# Localization length at a mobility of 400 cm²/Vs

How far must electron waves stay coherent before interference stops conduction in a disordered two-dimensional channel? For rough gallium oxide parameters, three mobilities are drawn below. The estimate here is for a fourth, 400 cm²/Vs, at the same density and mass.

The model has non-interacting electrons at zero temperature, short-range disorder, time-reversal symmetry and no spin-orbit coupling. Paths that return to their start interfere with their reverses and lower the conductivity $\sigma$ from its Drude value $\sigma_0=(e^2/h)\,k_Fl$, where $k_F$ is the Fermi wave number and $l$ the mean free path. The loss in a coherent region of size $L$ is

$$\sigma_0-\sigma(L)=\frac{2}{\pi}\frac{e^2}{h}\ln\frac{L}{l}.$$

In panel (b), all three samples share this one line. They differ in how much conductivity they have to lose. Extending the law until nothing is left gives the localization length $\xi\sim l\,e^{\pi k_Fl/2}$.

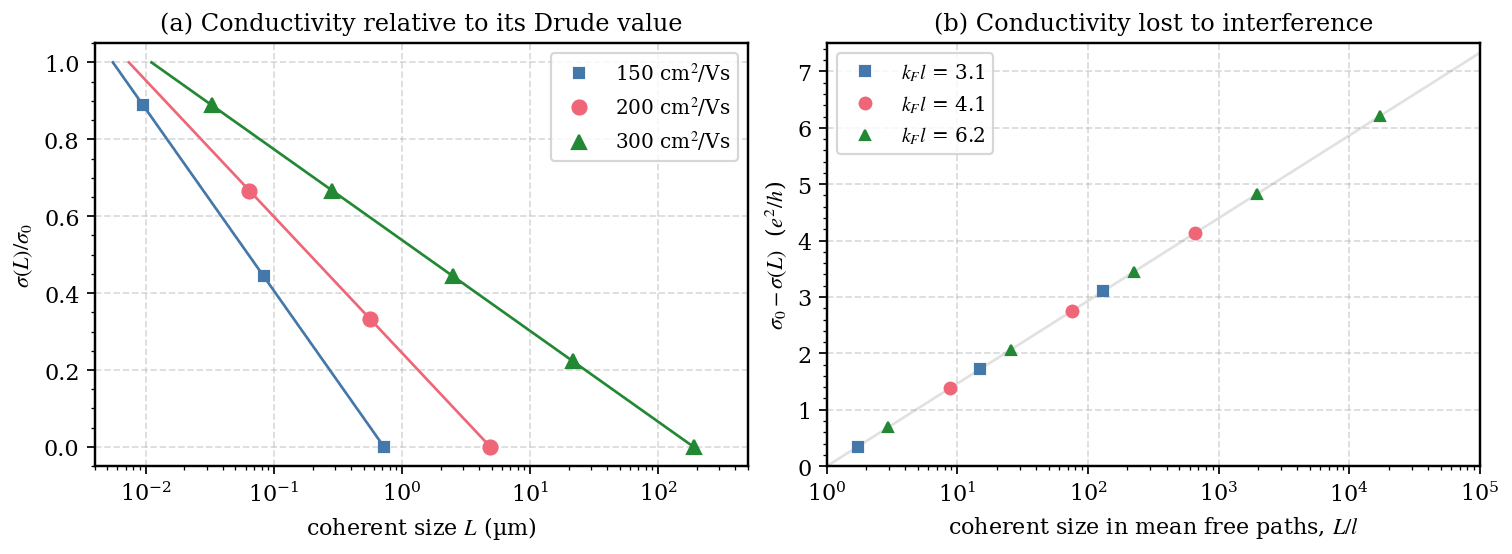

Both $l$ and $k_Fl$ are proportional to the mobility $\mu$, so equal steps in $\mu$ multiply $\xi/\mu$ by equal factors. Panel (a) supplies that factor where the lines reach zero:

- salmon, 200 cm²/Vs: $\xi=5.0\pm0.4$ µm
- green, 300 cm²/Vs: $\xi=190\pm15$ µm

For a step of 100 cm²/Vs,

$$\frac{190/300}{5.0/200}\approx25.3.$$

One more step gives

$$\xi_{400}\approx190\ \text{µm}\times\frac{400}{300}\times25.3\approx6.4\ \text{mm}.$$

The green reading enters squared and the salmon one once. Their 8% errors therefore combine to $\sqrt{16^2+8^2}\,\%\approx18\%$, or about 1 mm.

The physics is less certain than the reading. The law is being used where the correction is no longer small. Stopping at $\sigma=e^2/h$ instead of zero would divide every $\xi$ by $e^{\pi/2}\approx4.8$. The mobility matters as much: raising 400 by 10% multiplies $\xi$ by $1.1\times25.3^{0.4}\approx4$. So "millimetres" is the most that the result can claim. Temperature also intervenes: in the 300 cm²/Vs channel at 1 K, coherence is estimated to end at 0.1 to 0.2 µm. Find that range on the green line to see how much conduction survives.

**A new case: 250 cm²/Vs.** Here $k_Fl\approx5.2$. Go to that height on the grey line in panel (b) and read $L/l$. For $l$, take the size at which the green line in panel (a) starts from 1, and scale it by 250/300. The product is $\xi$. As a check, half a mobility step between the salmon and green crossings gives

$$\xi_{250}\approx250\sqrt{\frac{5.0}{200}\times\frac{190}{300}}\ \text{µm}\approx31\ \text{µm}.$$